# Appendix A. Corresponding states for conformal pair potentials

## A.1 Premises and notation

Consider $N$ identical molecules of mass $m$ in a cube of volume $V$ at temperature $T$. Write $\rho=N/V$ for the number density, $k$ for Boltzmann's constant and $\beta=1/kT$. The compressibility factor $Z$ and the virial coefficients $B_j$ are defined by

$$Z=\frac{p}{\rho kT}=1+\sum_{j\ge2}B_j(T)\,\rho^{\,j-1}. \tag{A1}$$

The $B_j$ refer to molecules. The molar second virial coefficient is $B=N_AB_2$, and the molar critical volume is $V_c=N_A/\rho_c$. The premises are as follows.

**P1. Classical motion.** Translation obeys classical statistical mechanics. Internal states contribute a factor $q(T)$ per molecule that is independent of the molecular positions.

**P2. Conformal pair forces.** The potential energy is a sum over pairs,

$$U=\sum_{i<l}u(r_{il}),\qquad u(r)=\varepsilon F(r/\sigma). \tag{A2}$$

Substances that share the dimensionless function $F$ form a *conformal family*. Its members may differ in the energy $\varepsilon>0$, the length $\sigma>0$, the mass $m$ and the function $q$.

**P3. Stability and decay.** There is a constant $C$ such that $U\ge-CN\varepsilon$ for every $N$ and every configuration. At large $x$, $|F(x)|$ is bounded by a multiple of $x^{-3-\delta}$ with some $\delta>0$.

**P4. Characteristic points.** For one member of the family, the gas–liquid coexistence line ends in a single critical point at finite temperature and density, and $B_2$ vanishes at a single temperature, the Boyle temperature $T_B$.

Sections A.2 and A.3 use P1–P3, and Section A.4 adds P4. Reduced variables are

$$T^*=\frac{kT}{\varepsilon},\qquad \rho^*=\rho\sigma^3,\qquad p^*=\frac{p\sigma^3}{\varepsilon}.$$

## A.2 Scaling of the partition function

By P1 the canonical partition function $Q$ factorizes into momentum, internal and configurational parts. Each Cartesian momentum component $P$ gives a Gaussian integral,

$$\frac1h\int_{-\infty}^{\infty}e^{-\beta P^2/2m}\,dP=\frac{\sqrt{2\pi mkT}}{h}\equiv\frac1\Lambda ,$$

so that

$$Q=\frac{q^N}{N!\,\Lambda^{3N}}\int_V e^{-\beta U}\,d^3r_1\cdots d^3r_N .$$

Substitute $\mathbf r_i=\sigma\mathbf s_i$. The volume element supplies a factor $\sigma^{3N}$, and the cube acquires the volume $V^*=V/\sigma^3$. By P2 the exponent becomes $\beta U=\sum_{i<l}F(s_{il})/T^*$. Hence

$$Q=\left(\frac{q\sigma^3}{\Lambda^3}\right)^{N}Q^*,\qquad Q^*=\frac1{N!}\int_{V^*}\exp\Big[-\frac1{T^*}\sum_{i<l}F(s_{il})\Big]d^3s_1\cdots d^3s_N . \tag{A3}$$

For a given $F$, the factor $Q^*$ is a function of $N$, $V^*$ and $T^*$. Under P3 the Ruelle–Fisher theorem on the thermodynamic limit ensures that

$$a^*(T^*,\rho^*)=-\lim_{N\to\infty}\frac{T^*}{N}\ln Q^*$$

exists at fixed $\rho^*=N/V^*$, taken below close packing if $F$ has a hard core. The Helmholtz energy $A=-kT\ln Q$ per molecule is then

$$\frac AN=-kT\ln\frac{q\sigma^3}{\Lambda^3}+\varepsilon\,a^*(T^*,\rho^*). \tag{A4}$$

The first term contains the mass and the internal states, and it is independent of density. It therefore drops out of the pressure $p=\rho^2\,\partial(A/N)/\partial\rho$, where the derivative is taken at fixed $T$. With $\partial/\partial\rho=\sigma^3\,\partial/\partial\rho^*$ we obtain

$$p^*=\rho^{*2}\frac{\partial a^*}{\partial\rho^*},\qquad Z=\frac{\rho^*}{T^*}\frac{\partial a^*}{\partial\rho^*}\equiv Z^*(T^*,\rho^*). \tag{A5}$$

This is the law of corresponding states in molecular units: **all members of a conformal family have the same compressibility factor at the same $kT/\varepsilon$ and $\rho\sigma^3$.** The function $Z^*$ is fixed by $F$.

The chemical potential $\mu=A/N+p/\rho$ follows from (A4) and (A5):

$$\mu=-kT\ln\frac{q\sigma^3}{\Lambda^3}+\varepsilon\,\mu^*(T^*,\rho^*),\qquad \mu^*=a^*+\frac{p^*}{\rho^*}. \tag{A6}$$

## A.3 Virial coefficients

The Mayer function, written in the reduced distance $x=r/\sigma$, is

$$f(x)=e^{-F(x)/T^*}-1 .$$

Stability applied to two molecules bounds $F$ from below, so $f$ is bounded. The decay condition then makes $|f|$ integrable over three-dimensional space. For a stable potential with this property, the Lebowitz–Penrose theorem gives the series (A1) a nonzero radius of convergence.

Expand the right side of (A5) as $Z^*=1+\sum_j B_j^*(T^*)\,\rho^{*\,j-1}$ and put $\rho^*=\rho\sigma^3$. The coefficients of a convergent power series are unique, so comparison with (A1) gives

$$\frac{B_j(T)}{\sigma^{3(j-1)}}=B_j^*(T^*). \tag{A7}$$

Each reduced coefficient is thus one function of $T^*$ for the whole family. Mayer's cluster formulas, after the substitution $\mathbf r_i=\sigma\mathbf s_i$, give the first two explicitly:

$$B_2^*=-2\pi\int_0^\infty f(x)\,x^2\,dx, \tag{A8}$$

$$B_3^*=-\frac13\iint f(s_{12})f(s_{13})f(s_{23})\,d^3s_2\,d^3s_3 . \tag{A9}$$

For hard spheres of diameter $\sigma$, $f=-1$ for $x<1$ and $f=0$ beyond. Equation (A8) then gives $B_2=b_0$, where

$$b_0=\tfrac23\pi\sigma^3 .$$

We use $b_0$ as the unit of $B_2$ for other potentials as well.

## A.4 Reduction by the critical constants

Gas and liquid coexist when they have equal temperature, pressure and chemical potential. The first term of (A6) is the same in both phases and cancels. The conditions on the two densities become

$$p^*(T^*,\rho_g^*)=p^*(T^*,\rho_l^*),\qquad \mu^*(T^*,\rho_g^*)=\mu^*(T^*,\rho_l^*). \tag{A10}$$

These equations contain none of $\varepsilon$, $\sigma$, $m$ and $q$. The coexistence line that P4 grants to one member therefore belongs, in reduced variables, to every member. So does its end point $(T_c^*,\rho_c^*,p_c^*)$, and

$$kT_c=\varepsilon T_c^*,\qquad V_c=\frac{N_A\sigma^3}{\rho_c^*},\qquad p_c=\frac{\varepsilon}{\sigma^3}\,p_c^* . \tag{A11}$$

Likewise, by (A7), $B_2$ vanishes at $kT_B=\varepsilon T_B^*$, where $T_B^*$ is the zero of $B_2^*$. The scales cancel in the two ratios

$$Z_c=\frac{p_c}{\rho_ckT_c}=\frac{p_c^*}{\rho_c^*T_c^*},\qquad \frac{T_B}{T_c}=\frac{T_B^*}{T_c^*}, \tag{A12}$$

which are consequently constants of the family.

Now define $T_r=T/T_c$ and $\rho_r=\rho/\rho_c$. Equation (A11) gives $T^*=T_c^*T_r$ and $\rho^*=\rho_c^*\rho_r$. Inserting these into (A5) and (A7) yields

$$Z=Z^*(T_c^*T_r,\ \rho_c^*\rho_r),\qquad \frac{B}{V_c}=\rho_c^*\,B_2^*(T_c^*T_r). \tag{A13}$$

The right sides are functions of $T_r$ and $\rho_r$ that are fixed by $F$. **On a plot of $B/V_c$ against $T/T_c$, all members of a conformal family fall on one curve**, and the plot can be made without knowledge of $\varepsilon$ or $\sigma$. By contraposition, two substances with different curves cannot both satisfy P1–P4 with the same $F$.

## A.5 Inverse-power potentials

Let $F(x)=x^{-n}$ with $n>3$. This potential is positive and decays faster than $x^{-3}$, so P3 holds. Its two scales combine with the temperature into a single length:

$$\beta u(r)=\left(\frac{\ell}{r}\right)^n,\qquad \ell=\sigma\left(\frac{\varepsilon}{kT}\right)^{1/n}.$$

Repeat the substitution of Section A.2 with $\mathbf r_i=\ell\,\mathbf s_i$. The result is (A3) with $\sigma$ replaced by $\ell$ and $T^*$ replaced by 1. Therefore

$$\frac AN=-kT\ln\frac{q\ell^3}{\Lambda^3}+kT\,a^*(1,y),\qquad y=\rho\ell^3=\rho\sigma^3\left(\frac{\varepsilon}{kT}\right)^{3/n}.$$

Since $\ell$ is constant along an isotherm, differentiation with respect to density gives

$$Z=y\,\frac{\partial a^*(1,y)}{\partial y}=Z^*(1,y). \tag{A14}$$

Thus $Z$ depends on density and temperature through the single variable $y$, and one isotherm determines all the others. Expansion in $y$ gives $B_j=B_j^*(1)\,\ell^{3(j-1)}$, which is proportional to $T^{-3(j-1)/n}$.

To evaluate $B_2$, integrate (A8) by parts in the variable $x=r/\ell$:

$$\frac{B_2}{2\pi\ell^3}=\int_0^\infty\left(1-e^{-x^{-n}}\right)x^2\,dx=\left[\frac{x^3}{3}\left(1-e^{-x^{-n}}\right)\right]_0^\infty+\frac n3\int_0^\infty x^{2-n}e^{-x^{-n}}\,dx .$$

The bracket vanishes as $x^3$ at the origin and, because $n>3$, as $x^{3-n}$ at infinity. In the remaining integral put $t=x^{-n}$, so that $n\,x^{-n-1}dx=-dt$ and $x^3=t^{-3/n}$. The last term becomes

$$\frac13\int_0^\infty t^{-3/n}e^{-t}\,dt=\frac13\,\Gamma\!\left(1-\frac3n\right),$$

and hence

$$B_2=b_0\,\Gamma\!\left(1-\frac3n\right)\left(\frac{\varepsilon}{kT}\right)^{3/n}. \tag{A15}$$

As $n\to\infty$ at fixed $T$, this tends to the hard-sphere value $b_0$. As $n\to3$ from above, it diverges at the pole of the gamma function.

The coefficient (A15) is positive at every temperature, so there is no Boyle temperature. Moreover, the coexistence conditions reduce to equality of $yZ^*(1,y)$ and of $a^*(1,y)+Z^*(1,y)$ in the two phases, and neither expression contains $T$ separately. Two values of $y$ that coexist at one temperature coexist at all temperatures, so no coexistence line ends at a finite one. The inverse-power family therefore obeys (A5) and (A7) but does not satisfy P4.

## A.6 Illustration: model methane against model nitrogen

Represent both gases by an assumed square-well potential: $F=\infty$ for $x<1$, $F=-1$ for $1<x<\lambda$, and $F=0$ for $x>\lambda$, with $1<\lambda\le2$. The hard core limits the number of molecules within range of any one molecule, so P3 holds. Each value of $\lambda$ defines one conformal family.

**Virial coefficients.** Let $\theta_a(x)$ equal 1 for $x<a$ and 0 otherwise. Then

$$f=\Delta\,\theta_\lambda-(1+\Delta)\,\theta_1,\qquad \Delta=e^{1/T^*}-1,$$

and (A8) gives

$$\frac{B_2}{b_0}=1-(\lambda^3-1)\Delta . \tag{A16}$$

This vanishes at $T_B^*=1/\ln[\lambda^3/(\lambda^3-1)]$.

In (A9) the product of three Mayer functions expands into terms with two bonds of one range $a$ and a third of range $c$, where $a$ and $c$ are each 1 or $\lambda$. Integration over the molecule shared by the two equal bonds gives the overlap volume of two spheres of radius $a$ whose centres are $x\le2a$ apart. This volume consists of two spherical caps:

$$v_a(x)=2\pi\int_{x/2}^{a}(a^2-z^2)\,dz=\frac{4\pi}{3}\left(a^3-\frac34a^2x+\frac{x^3}{16}\right).$$

The condition $\lambda\le2$ ensures $c\le2a$, so the remaining integration gives

$$\int_0^c4\pi x^2v_a(x)\,dx=\left(\frac{4\pi}{3}\right)^2w(a,c),\qquad w(a,c)=a^3c^3-\frac9{16}a^2c^4+\frac{c^6}{32}.$$

Collecting the terms with their binomial weights,

$$\frac{B_3}{b_0^2}=\frac43\Big[(1+\Delta)^3w(1,1)-3\Delta(1+\Delta)^2w(1,\lambda)+3\Delta^2(1+\Delta)\,w(\lambda,1)-\Delta^3w(\lambda,\lambda)\Big]. \tag{A17}$$

**Critical constants.** As a further premise of the model, take the equation of state to be

$$p=kT\left(\rho+B_2\rho^2+B_3\rho^3\right),$$

and define its critical point by $\partial p/\partial\rho=\partial^2p/\partial\rho^2=0$. By (A7) this equation has the scaling form (A5). The two conditions read

$$1+2B_2\rho_c+3B_3\rho_c^2=0,\qquad B_2+3B_3\rho_c=0 .$$

Inserting the second into the first gives $1+B_2\rho_c=0$. At $T_c$, therefore,

$$B_2^2=3B_3,\qquad \rho_c=-\frac1{B_2},\qquad Z_c=1-1+\frac13=\frac13 . \tag{A18}$$

By (A16) and (A17), the first relation is a cubic equation in $\Delta$. A positive root $\Delta_c$ at which $B_2<0$ gives $T_c^*=1/\ln(1+\Delta_c)$. Since $1+\Delta=(1+\Delta_c)^{1/T_r}$, the curve (A13) takes the form

$$\frac{B}{V_c}=\frac{1-(\lambda^3-1)\left[(1+\Delta_c)^{1/T_r}-1\right]}{(\lambda^3-1)\Delta_c-1}. \tag{A19}$$

**Numbers.** Assume $\lambda$ = 1.5 for both gases. The cubic then has a negative discriminant and hence a single real root, $\Delta_c$ = 1.129. This gives $T_c^*$ = 1.324, $\rho_c^*$ = 0.284 and $T_B^*$ = 2.846. The values of $\varepsilon$ and $\sigma$ in the first table are also assumed, so all results below are properties of the models, with $T_c$ and $V_c$ taken from (A18).

| Model | $\varepsilon/k$ (K), assumed | $\sigma$ (nm), assumed | $T_c$ (K) | $V_c$ (cm³/mol) | $T_B$ (K) | $T_B/T_c$ |
|---|---|---|---|---|---|---|
| CH₄ | 150 | 0.36 | 199 | 98.9 | 427 | 2.15 |
| N₂ | 100 | 0.35 | 132 | 90.9 | 285 | 2.15 |

At the same temperature, 250 K, the two models have different second virial coefficients: −56.1 cm³/mol for methane and −9.09 cm³/mol for nitrogen. The second table compares them at the same $T/T_c$, with $B$ from (A16) in cm³/mol.

Its last column gives (A19) for a different family, with an assumed $\lambda$ = 2. For that width the coefficients of the cubic change sign once, so by Descartes' rule there is one positive root, $\Delta_c$ = 0.4169.

| $T/T_c$ | $B$, CH₄ | $B$, N₂ | $B/V_c$, CH₄ | $B/V_c$, N₂ | $B/V_c$, wider well |
|---|---|---|---|---|---|
| 0.8 | -160.8 | -147.7 | -1.625 | -1.625 | -1.471 |
| 1 | -98.9 | -90.9 | -1.000 | -1.000 | -1.000 |
| 1.5 | -32.7 | -30.0 | -0.330 | -0.330 | -0.433 |
| 2 | -5.3 | -4.9 | -0.054 | -0.054 | -0.173 |
| 3 | 18.8 | 17.3 | 0.190 | 0.190 | 0.072 |

The methane and nitrogen models have the same $B/V_c$ in every row, as (A13) requires. The wider well shares the point $B/V_c=-1$ at $T=T_c$, which (A18) imposes for any $\lambda$, but it departs from their curve in the other rows. Its curve crosses zero at $T_B/T_c$ = 2.61, against 2.15 for the conformal pair. Because (A19) contains neither $\varepsilon$ nor $\sigma$, no choice of these two scales can bring the wider well onto the common curve of the two model gases.

The two model gases, both with $\lambda$ = 1.5, are compared with the wider well, $\lambda$ = 2, in the plot of $B/V_c$ against $T/T_c$. The nitrogen values of the second table lie on the methane curve, although the two models differ in $\varepsilon$ and $\sigma$. The curve of the wider well crosses it at $T=T_c$, runs below it at the higher temperatures shown, and so reaches zero at a larger $T/T_c$.

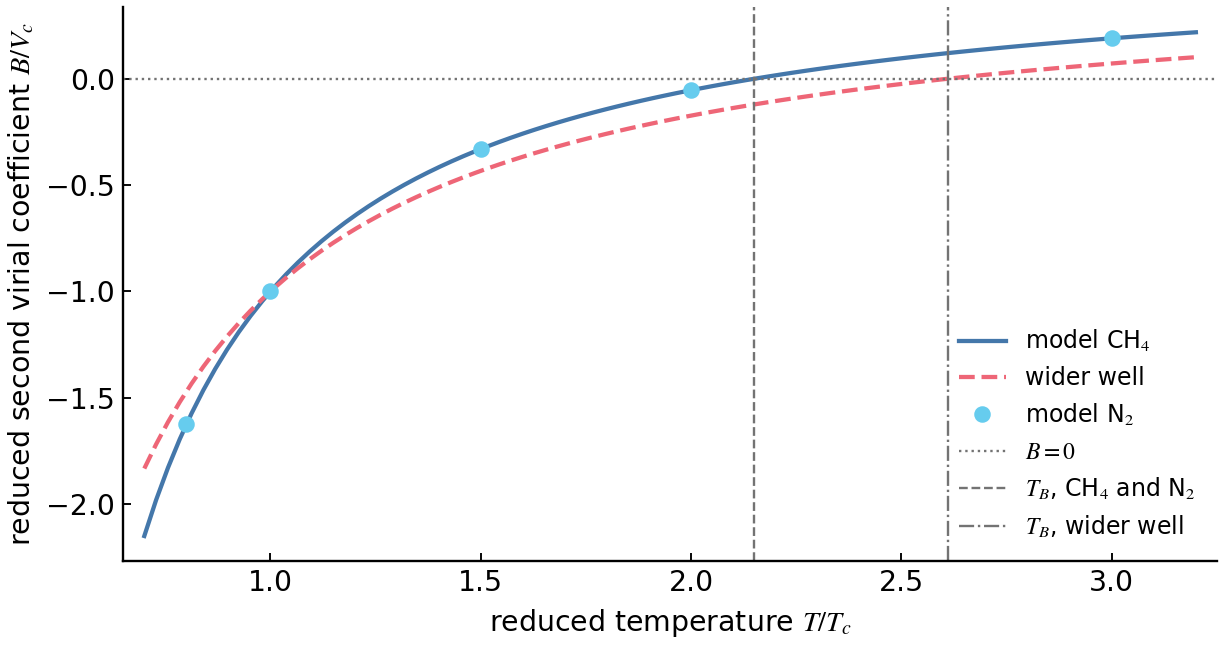

